# Finite-temperature occupation of an exponential band tail

**Claim.** An exponential tail of localised states below a conduction-band edge $E_c$ has characteristic temperature $T_t$ and total density $N_t$. For $0<T<T_t$ and a Fermi level $E_F$ far enough below $E_c$, I want to show that the density of trapped electrons is

$$n_t \simeq N_t\,\frac{\pi T/T_t}{\sin(\pi T/T_t)}\,\exp\!\left(\frac{E_F-E_c}{kT_t}\right). \tag{1}$$

I also want the error of (1), because "far enough" needs a definite energy scale, and that scale turns out to differ from $kT$.

## Premises and conventions

1. The tail density of states per volume and energy is
$$g(E)=\frac{N_t}{kT_t}\exp\!\left(\frac{E-E_c}{kT_t}\right),\qquad E\le E_c,$$
and I set it to zero above $E_c$. The exponential continues downwards without a cutoff, so its integral over all energies is $N_t$.
2. Every state counted in $g$ holds at most one electron and is filled independently with the Fermi–Dirac probability
$$f(E)=\frac{1}{1+\exp[(E-E_F)/kT]}.$$
Spin is counted within $g$. There is no further degeneracy factor and no repulsion energy between electrons in the tail.
3. $E_F$ is the chemical potential at temperature $T$, measured on the same electron-energy scale as $E_c$. The depth $\Delta=E_c-E_F$ is positive.
4. $N_t$ and $T_t$ depend neither on $T$ nor on the filling.

I use the dimensionless quantities
$$a=\frac{T}{T_t},\qquad X=\frac{\Delta}{kT},\qquad aX=\frac{\Delta}{kT_t}.$$

The trapped density is then

$$n_t=\int_{-\infty}^{E_c} g(E)\,f(E)\,dE. \tag{2}$$

## Step 1: the zero-temperature filling

For $T\to0$ at fixed $E_F$, $f$ becomes 1 below $E_F$ and 0 above it. Equation (2) reduces to the integral of $g$ up to $E_F$:

$$n_0=\frac{N_t}{kT_t}\int_{-\infty}^{E_F}\exp\!\left(\frac{E-E_c}{kT_t}\right)dE
=N_t\,e^{-\Delta/kT_t}. \tag{3}$$

This is the reference against which I measure the thermal correction. The comparison is made at the same $E_F$, not at the same density. I return to the second comparison in Step 7.

## Step 2: scaling the integral

I substitute $x=(E-E_F)/kT$. Then $dE=kT\,dx$, the upper limit becomes $X$, and

$$\frac{E-E_c}{kT_t}=\frac{E-E_F}{kT_t}-\frac{\Delta}{kT_t}=ax-aX .$$

Equation (2) becomes

$$n_t=N_t\,e^{-aX}\;a\int_{-\infty}^{X}\frac{e^{ax}}{1+e^{x}}\,dx. \tag{4}$$

The prefactor $N_te^{-aX}$ is $n_0$. At large negative $x$ the integrand behaves as $e^{ax}$, which is integrable since $a>0$. At large positive $x$ it behaves as $e^{-(1-a)x}$, which is integrable up to infinity since $a<1$. I can therefore split the integral into two finite pieces:

$$\int_{-\infty}^{X}\frac{e^{ax}}{1+e^{x}}dx=J-K,\qquad
J=\int_{-\infty}^{\infty}\frac{e^{ax}}{1+e^{x}}dx,\qquad
K=\int_{X}^{\infty}\frac{e^{ax}}{1+e^{x}}dx. \tag{5}$$

$J$ belongs to a tail that continues through $E_c$. $K$ removes the states above $E_c$ that premise 1 excludes.

## Step 3: the full-line integral

I integrate $h(z)=e^{az}/(1+e^{z})$ counterclockwise around the rectangle with corners $-R$, $R$, $R+2\pi i$ and $-R+2\pi i$, and let $R\to\infty$.

**Vertical sides.** On the right side $z=R+iy$, so $|e^{az}|=e^{aR}$ and $|1+e^z|\ge e^R-1$. Hence

$$|h(z)|\le\frac{e^{aR}}{e^{R}-1}\to0\qquad(a<1).$$

On the left side $z=-R+iy$, so

$$|h(z)|\le\frac{e^{-aR}}{1-e^{-R}}\to0\qquad(a>0).$$

Both sides have the fixed length $2\pi$, so their contributions vanish.

**Horizontal sides.** The lower side tends to $J$. On the upper side $z=x+2\pi i$, the denominator is unchanged and the numerator gains the factor $e^{2\pi ia}$. This side runs from right to left, so it tends to $-e^{2\pi ia}J$.

**Pole.** The denominator vanishes where $e^z=-1$, that is at odd multiples of $i\pi$. Of these, only $z=i\pi$ lies inside the rectangle. The derivative of $1+e^z$ there is $e^{i\pi}=-1$, so the pole is simple and its residue is $-e^{i\pi a}$.

The residue theorem gives

$$J\left(1-e^{2\pi ia}\right)=-2\pi i\,e^{i\pi a}.$$

The factor on the left is nonzero for $0<a<1$. I divide by it and cancel $e^{i\pi a}$:

$$J=\frac{2\pi i}{e^{i\pi a}-e^{-i\pi a}}=\frac{\pi}{\sin\pi a}. \tag{6}$$

With the factor $a$ from (4), the thermal bracket is

$$B(a)=aJ=\frac{\pi a}{\sin\pi a}. \tag{7}$$

Dropping $K$ in (5) now yields (1). What remains is to find when I may drop it.

## Step 4: the error from the band edge

Equations (4) to (7) combine without approximation into

$$n_t=N_t\,B(a)\,e^{-\Delta/kT_t}\,(1-\delta),\qquad \delta=\frac{K}{J}. \tag{8}$$

Since $K>0$, formula (1) overestimates the density defined by (2). To bound the error I write

$$\frac{1}{1+e^x}=\frac{e^{-x}}{1+e^{-x}} .$$

For $x>X$ the denominator on the right lies between 1 and $1+e^{-X}$. Multiplying by $e^{ax}$ and integrating from $X$ to infinity gives

$$\frac{1}{1+e^{-X}}\,\frac{e^{-(1-a)X}}{1-a}<K<\frac{e^{-(1-a)X}}{1-a}.$$

Division by $J=\pi/\sin\pi a$ turns the upper bound into

$$\delta<\frac{\sin\pi a}{\pi(1-a)}\,e^{-(1-a)X}. \tag{9}$$

Because $\sin\pi a=\sin\pi(1-a)<\pi(1-a)$, the prefactor is below 1. A simpler bound follows:

$$\delta<e^{-\Delta/W},\qquad
\frac1W=\frac1{kT}-\frac1{kT_t},\qquad
W=\frac{kT}{1-T/T_t}. \tag{10}$$

So $E_F$ is far enough below $E_c$ if $\Delta\gg W$. Since $W>kT$, this is a stronger demand than $\Delta\gg kT$, and it becomes more severe as $T$ approaches $T_t$.

## Step 5: where the trapped electrons sit

The scale $W$ can be read from the energy distribution of the trapped electrons. The product $gf$ is proportional to $e^{ax}/(1+e^x)$, whose logarithm is

$$\ell(x)=ax-\ln(1+e^x),\qquad \ell'(x)=a-\frac{e^x}{1+e^x}.$$

The second derivative is $-e^x/(1+e^x)^2<0$, so there is one maximum. Setting $\ell'=0$ gives $e^x=a/(1-a)$, or

$$E^*=E_F+kT\ln\frac{T}{T_t-T}. \tag{11}$$

This maximum belongs to the tail if $E^*<E_c$. It lies below $E_F$ for $T<T_t/2$ and above $E_F$ for $T_t/2<T<T_t$.

Far below $E_F$ the distribution falls off as $e^{ax}$, with energy scale $kT/a=kT_t$. Far above $E_F$ it falls off as $e^{-(1-a)x}$, with energy scale $kT/(1-a)=W$. The upper flank is a competition: the density of states rises while the occupation falls, and the difference of the two rates sets $W$. If the band edge lies many $W$ above $E_F$, its truncation of this flank is harmless by (10).

## Step 6: why the bracket exceeds one

Heating moves electrons from below $E_F$ to above it. To see the resulting change in density, I split $J$ at $x=0$ and write $\phi(x)=1/(1+e^x)$. This function satisfies $\phi(-x)=1-\phi(x)$. Reflecting the negative half-line gives

$$J=\int_0^\infty e^{ax}\phi(x)\,dx+\int_0^\infty e^{-ax}[1-\phi(x)]\,dx
=\frac1a+\int_0^\infty\left(e^{ax}-e^{-ax}\right)\phi(x)\,dx .$$

Multiplication by $a$ leads to

$$B(a)=1+2a\int_0^\infty\frac{\sinh ax}{1+e^x}\,dx. \tag{12}$$

The 1 is the zero-temperature filling. The integral compares two states at equal distances above and below $E_F$. The probability of being filled above equals the probability of being empty below, but there are more states above. At fixed $E_F$ the gain therefore exceeds the loss, and $B>1$ for every $0<a<1$. Both $a$ and $\sinh ax$ increase with $a$, so $B$ increases with temperature.

**Low temperature.** For small $a$ the leading term of $\sinh ax$ is $ax$. With $\int_0^\infty x\,dx/(1+e^x)=\pi^2/12$, equation (12) gives

$$B(a)=1+\frac{\pi^2a^2}{6}+O(a^4),$$

which agrees with the expansion of $\pi a/\sin\pi a$. Hence $B\to1$ as $T\to0$, and (1) returns to (3).

**Approach to $T_t$.** As $a\to1$, $B$ diverges. The density (2) does not. At $a=1$ the integral in (4), with its finite upper limit, is elementary:

$$n_t(T=T_t)=N_t\,e^{-X}\int_{-\infty}^{X}\frac{e^x}{1+e^x}\,dx=N_t\,e^{-X}\ln(1+e^X),\qquad X=\frac{\Delta}{kT_t}. \tag{13}$$

The divergence comes from extending the tail beyond $E_c$. In (10), $W\to\infty$ in this limit, so at any fixed $\Delta$ the condition $\Delta\gg W$ is lost before $T_t$ is reached.

## Step 7: fixed Fermi level and fixed density

Within the range $\Delta\gg W$ I use (1). At constant temperature,

$$\frac{\partial\ln n_t}{\partial E_F}=\frac1{kT_t}. \tag{14}$$

The bracket does not depend on $E_F$, so it rescales the density and leaves the logarithmic slope at its zero-temperature value.

If $n_t$ is prescribed instead, I solve (1) for the Fermi level:

$$E_F=E_c+kT_t\ln\frac{n_t}{N_t}-kT_t\ln B(a). \tag{15}$$

The first two terms are what (3) would give for the same density. The thermal correction therefore lowers $E_F$ by

$$s=kT_t\ln B(a). \tag{16}$$

This matters for the electrons in the band. I add one premise: the band is nondegenerate, with effective density of states $N_c$, so that its electron density is $n_f=N_c\,e^{-\Delta/kT}$. Inserting (15) gives

$$n_f=N_c\left[\frac{n_t}{N_t\,B(a)}\right]^{T_t/T}. \tag{17}$$

Using the zero-temperature filling at a prescribed $n_t$ means setting $B=1$. That overestimates $n_f$ by the factor $B^{T_t/T}$. Since $T_t/T>1$, this factor is larger than $B$ itself.

## Numerical illustration: a model zinc tin oxide tail

I take a model tail for a zinc tin oxide channel with $T_t=$ 600 K at $T=$ 350 K. The total tail density $N_t=$ 10¹⁹ cm$^{-3}$ and the depth $\Delta=$ 0.3 eV are assumed parameters. The results below belong to this model.

**Scales.** The temperature ratio is $a=$ 0.5833. The thermal energies are $kT=$ 30.2 meV and $kT_t=$ 51.7 meV. From (10), $W=$ 72.4 meV, so $\Delta/W=$ 4.14, whereas $\Delta/kT=$ 9.95.

**Density.** I evaluate (3), (7) and (1) in turn and compare the outcome with a numerical integration of (2):

| Quantity | Value |
|---|---|
| Zero-temperature filling $n_0$ | 3.021 × 10¹⁶ cm$^{-3}$ |
| Thermal bracket $B$ | 1.897 |
| Trapped density from (1) | 5.731 × 10¹⁶ cm$^{-3}$ |
| Trapped density from (2), integrated numerically | 5.664 × 10¹⁶ cm$^{-3}$ |

**Error.** The truncation at the band edge gives $\delta=$ 1.17 %. The bound (9) gives 1.17 %, and the simpler bound (10) gives 1.59 %.

The density ratio $n_t/n_0$ is plotted against temperature at fixed $T_t=$ 600 K, from (1) and from numerical integration of (2) at the depths $\Delta=$ 0.3 eV and 0.6 eV. Formula (1) gives the same curve $B$ for both depths. The integrated ratios fall below it as $T$ approaches $T_t$, and the smaller depth departs at a lower temperature.

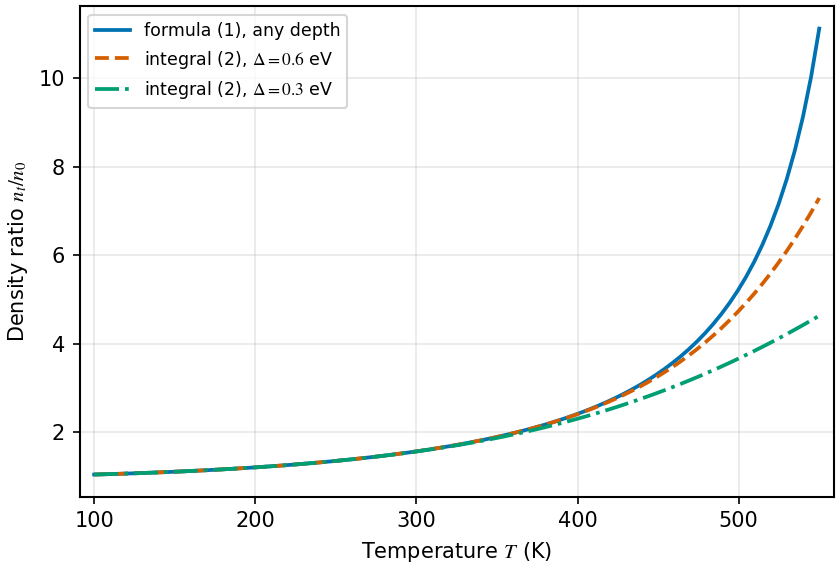

**Position of the electrons.** By (11), the energy distribution of the trapped electrons peaks 10.1 meV above $E_F$, in line with $T>T_t/2$.

**Fixed density.** If I prescribe the density obtained from (1), the zero-temperature filling would place the Fermi level too high by $s=$ 33.1 meV. With the nondegenerate band of Step 7, it would overestimate the band-electron density by a factor of 3.00.